\section{Reading grain-boundary diffusion from the drift in a honeycomb film}

Atoms in a polycrystalline film drift along grain boundaries, through the grains and along the film faces. Four model silver films that differ in grain width let us separate the boundary network from the rest. The unknowns are the boundary product $\Gamma=\delta D_{\mathrm{gb}}$, where $\delta$ is the boundary thickness and $D_{\mathrm{gb}}$ the diffusivity in the boundary, and a background diffusivity $B$ that does not depend on grain width.

\subsection{The data}

The values below are made for the exercise. All films have the same thickness $h$ and are held at 200~$^\circ$C, so $T=473.15$~K. A uniform force $f=0.03$~meV/nm, directed along the line, acts on each atom. The film-averaged drift velocity $v$ is the atom flux per unit area of the film cross-section, divided by the atom density $n$. The grain width $d$ is measured from one flat side of a hexagonal grain to the opposite one.

\begin{center}
\begin{tabular}{cccc}
Film & $d$ (nm) & $v$ (pm/s) & standard error $\sigma$ (pm/s)\\
\hline
1 & 150 & 0.618 & 0.022\\
2 & 200 & 0.458 & 0.020\\
3 & 300 & 0.338 & 0.015\\
4 & 600 & 0.206 & 0.008
\end{tabular}
\end{center}

The errors of the four velocities are independent. Two calibration errors are shared by all films: the force has a relative standard error of 0.05, and the width scale has one of 0.03. These two are independent of each other and of the velocity errors. The temperature is taken without error.

\subsection{The model}

The grains are identical hexagonal columns that run through the film. Their boundaries are identical, and each is treated as a sheet of vanishing thickness with a finite product $\Gamma$ and no resistance to atoms that cross it. The grain interior has the isotropic diffusivity $D_{\mathrm{l}}$. The two faces together have the product $\Gamma_{\mathrm{f}}$ of thickness and diffusivity, also isotropic in the plane. The atom density $n$ and the force $\mathbf f$ are the same on all paths.

With a chemical potential $\mu$, the local flux on a path of diffusivity $D$ is
\begin{equation}
\mathbf J=\frac{nD}{k_{\mathrm B}T}\,(\mathbf f-\nabla\mu),
\end{equation}
where the component along the sheet is meant for boundaries and faces. We consider steady flow, with $\mu$ continuous and repeating from grain to grain. The effective diffusivity is defined by
\begin{equation}
v=\frac{D_{\mathrm{eff}}\,f}{k_{\mathrm B}T}.
\end{equation}

\subsection{Why a constant chemical potential solves the problem}

Try $\mu=$ constant. The flux in each grain is then uniform, and so is the flux along each flat boundary and each face. Atoms can accumulate nowhere except, possibly, at the lines where three boundaries meet. Let $\mathbf t_1,\mathbf t_2,\mathbf t_3$ be the unit vectors that point from such a line into its three boundaries. They are $120^\circ$ apart, so
\begin{equation}
\sum_{i=1}^{3}\mathbf f\cdot\mathbf t_i=\mathbf f\cdot\sum_{i=1}^{3}\mathbf t_i=0 .
\end{equation}
What enters through one boundary leaves through the others. The trial solution conserves atoms everywhere.

No other flux is possible. Let $\psi$ be the difference of two periodic solutions for $\mu$. Multiply the conservation law for $\psi$ by $\psi$, integrate over one period and add all paths. The terms from opposite sides of the period cancel, and there remains
\begin{equation}
\int D_{\mathrm{l}}|\nabla\psi|^2\,dV+\int\Gamma\,|\nabla_{\mathrm s}\psi|^2\,dA_{\mathrm{gb}}+\int\Gamma_{\mathrm{face}}\,|\nabla_{\mathrm s}\psi|^2\,dA_{\mathrm{face}}=0 .
\end{equation}
Here $\nabla_{\mathrm s}$ is the gradient within a sheet, and $\Gamma_{\mathrm{face}}$ is the product of the face in question. No term is negative, so the gradient of $\psi$ vanishes on every path that conducts, and both solutions have the same flux.

\subsection{The effective diffusivity}

A hexagon of width $d$ has side $\ell=d/\sqrt3$ and area $A=(\sqrt3/2)d^2$. Each of its six sides is shared by two grains, so three sides belong to one grain, one in each direction $\mathbf t_i$. The flux is free of divergence, and its average over a period is the flux through a full cross-section divided by the area of that section. The boundaries contribute
\begin{equation}
\mathbf J_{\mathrm{gb}}=\frac{n\Gamma}{k_{\mathrm B}T}\,\frac{\ell}{A}\sum_{i=1}^{3}\mathbf t_i\,(\mathbf t_i\cdot\mathbf f).
\end{equation}
For three directions $120^\circ$ apart, the sum equals $\tfrac32\mathbf f$ for every in-plane direction of $\mathbf f$. Since
\begin{equation}
\frac{3\ell}{2A}=\frac32\cdot\frac{d}{\sqrt3}\cdot\frac{2}{\sqrt3\,d^2}=\frac1d ,
\end{equation}
the network has the isotropic diffusivity $\Gamma/d=\delta D_{\mathrm{gb}}/d$.

The grain interiors add $D_{\mathrm{l}}$. The faces carry a flux per unit width proportional to $\Gamma_{\mathrm{f}}$, which is spread over the thickness $h$. Hence
\begin{equation}
D_{\mathrm{eff}}=\frac{\Gamma}{d}+B,\qquad B=D_{\mathrm{l}}+\frac{\Gamma_{\mathrm{f}}}{h}.
\end{equation}
Films of a single thickness determine the sum $B$ and leave its two parts undetermined.

\subsection{The fit}

With $x=1/d$ the velocity is a straight line, $v=mx+c$, where
\begin{equation}
\Gamma=\frac{m\,k_{\mathrm B}T}{f},\qquad B=\frac{c\,k_{\mathrm B}T}{f}.
\end{equation}
We minimise $\chi^2=\sum_i w_i(v_i-mx_i-c)^2$ with weights $w_i=1/\sigma_i^2$. Define
\begin{equation}
S_k=\sum_i w_ix_i^k,\qquad V_k=\sum_i w_ix_i^kv_i,\qquad \Delta=S_0S_2-S_1^2 .
\end{equation}
Setting the derivatives with respect to $m$ and $c$ to zero gives $mS_2+cS_1=V_1$ and $mS_1+cS_0=V_0$, with the solution
\begin{equation}
m=\frac{S_0V_1-S_1V_0}{\Delta},\qquad c=\frac{S_2V_0-S_1V_1}{\Delta}.
\end{equation}

The data give $m=80.2$~pm\,nm/s and $c=0.0715$~pm/s. With $k_{\mathrm B}T/f=1359$~nm, the inferred parameters are
\begin{equation}
\Gamma=109\ \mathrm{nm^3/s},\qquad B=0.097\ \mathrm{nm^2/s}.
\end{equation}
The minimum is $\chi^2=0.83$. Four readings and two fitted parameters leave two degrees of freedom, for which the mean of $\chi^2$ is 2 if the model and the quoted errors hold. The value found lies below this mean, and each residual is smaller than its standard error.

The drift velocity $v$ is plotted against the inverse grain width $1/d$ for the four films at 200~$^\circ$C and $f=0.03$~meV/nm, together with the fitted line. The readings lie close to the line, which meets the vertical axis at the background $c=0.0715$~pm/s. Its height above this level is the contribution of the boundaries, which grows in proportion to $1/d$.

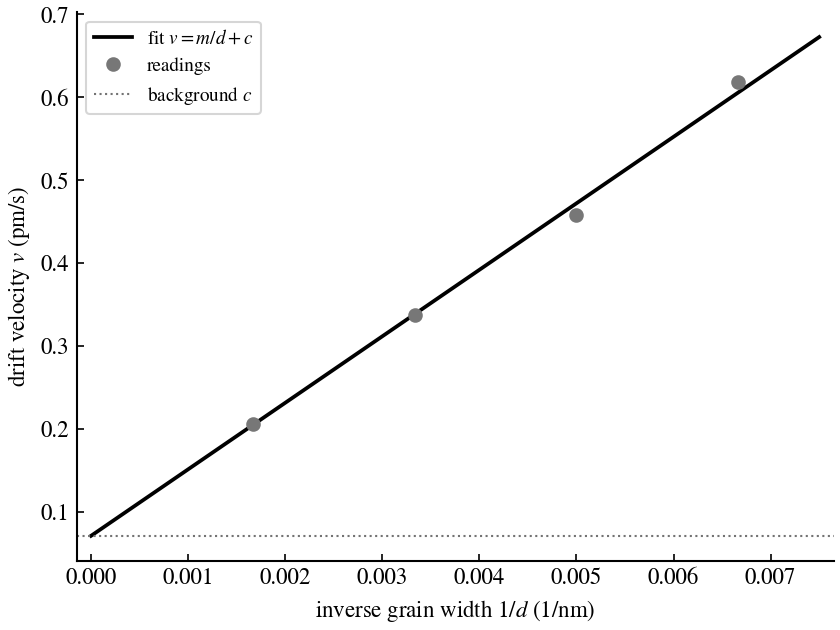

\subsection{How the reading errors carry through}

The slope is linear in the readings:
\begin{equation}
m=\sum_i k_iv_i,\qquad k_i=\frac{w_i(S_0x_i-S_1)}{\Delta}.
\end{equation}
A shift of reading $i$ by one standard error therefore shifts $\Gamma$ by $k_i\sigma_ik_{\mathrm B}T/f$.

\begin{center}
\begin{tabular}{cccc}
Film & fitted $v$ (pm/s) & residual$/\sigma$ & shift of $\Gamma$ (nm$^3$/s)\\
\hline
1 & 0.606 & $0.55$ & $3.79$\\
2 & 0.472 & $-0.72$ & $2.41$\\
3 & 0.339 & $-0.05$ & $0.86$\\
4 & 0.205 & $0.11$ & $-2.80$
\end{tabular}
\end{center}

Film 1, with the narrowest grains, has the largest influence on $\Gamma$, and film 3 has the smallest. Film 4 enters with a negative sign: a higher velocity there flattens the line.

Independent errors add in squares, so
\begin{equation}
\mathrm{Var}(m)=\sum_i k_i^2\sigma_i^2=\frac{1}{\Delta^2}\sum_i w_i(S_0x_i-S_1)^2=\frac{S_0}{\Delta}.
\end{equation}
The last step uses $\sum_i w_i(S_0x_i-S_1)^2=S_0^2S_2-S_0S_1^2=S_0\Delta$. The same calculation for $c$, whose coefficients are $w_i(S_2-S_1x_i)/\Delta$, gives
\begin{equation}
\mathrm{Var}(c)=\frac{S_2}{\Delta},\qquad \mathrm{Cov}(m,c)=-\frac{S_1}{\Delta}.
\end{equation}
The covariance is negative because all $x_i$ are positive: a steeper line through the same data meets the axis lower. The correlation coefficient is $-S_1/\sqrt{S_0S_2}=-0.86$.

\subsection{How the calibration errors carry through}

Let the true force be $(1+\varphi)f$ and the true widths $(1+\varepsilon)d_i$. The corrected $x_i$ are smaller by the factor $1/(1+\varepsilon)$, so the fitted slope grows by $1+\varepsilon$ while the intercept stays. Both parameters are divided by $1+\varphi$. To first order,
\begin{equation}
\frac{\delta\Gamma}{\Gamma}=\frac{\delta m}{m}+\varepsilon-\varphi,\qquad
\frac{\delta B}{B}=\frac{\delta c}{c}-\varphi .
\end{equation}
With the standard errors $\sigma_\varphi$ and $\sigma_\varepsilon$ of the two calibrations,
\begin{equation}
\left(\frac{\sigma_\Gamma}{\Gamma}\right)^2=\frac{S_0}{\Delta m^2}+\sigma_\varepsilon^2+\sigma_\varphi^2,\qquad
\left(\frac{\sigma_B}{B}\right)^2=\frac{S_2}{\Delta c^2}+\sigma_\varphi^2 .
\end{equation}
The results with their full standard errors are
\begin{align}
\Gamma&=(109\pm8)\ \mathrm{nm^3/s},\\
B&=(0.097\pm0.018)\ \mathrm{nm^2/s}.
\end{align}
For $B$ the reading errors contribute a relative error of 0.17, which exceeds that of the force.

The velocities depend on $\delta$ and $D_{\mathrm{gb}}$ through their product, so the data cannot separate the two. An assumed thickness $\delta=0.5$~nm, less than a hundredth of the narrowest grain width, gives $D_{\mathrm{gb}}=(218\pm17)$~nm$^2$/s, with no error assigned to $\delta$. This value belongs to the model film.

\subsection{The share of the boundaries in film 3}

In the film with $d_3=300$~nm, the boundaries carry the fraction
\begin{equation}
q=\frac{\Gamma/d_3}{\Gamma/d_3+B}=\frac{mx_3}{mx_3+c}
\end{equation}
of the drift. The force cancels. The width scale cancels too, because $m$ and $x_3$ change by inverse factors. The reading errors remain:
\begin{equation}
\delta q=\frac{x_3\,(c\,\delta m-m\,\delta c)}{(mx_3+c)^2},
\end{equation}
and with the variances and the covariance above,
\begin{equation}
\sigma_q=\frac{x_3}{(mx_3+c)^2}\sqrt{\frac{c^2S_0+m^2S_2+2mc\,S_1}{\Delta}} .
\end{equation}
The result is $q=0.789\pm0.036$. Leaving out the covariance would drop the positive last term under the root and give the smaller error 0.030.

\subsection{A factor of two that the fit cannot detect}

The boundaries occupy the area fraction $3\ell\delta/A=2\delta/d$. If all of them lay along the force, the network diffusivity would be $2\Gamma/d$. In the honeycomb, the mean of $(\mathbf t_i\cdot\mathbf f)^2/f^2$ over the three directions is $1/2$, which restores $\Gamma/d$.

Suppose someone fits the data with $2\Gamma/d+B$. Every $x_i$ is doubled, so the slope is halved and the fitted velocities stay the same. The inferred product becomes 54~nm$^3$/s, half the value found above, while $\chi^2$, $B$ and $q$ do not change. The quality of the fit therefore gives no warning. The factor has to come from the geometry of the network.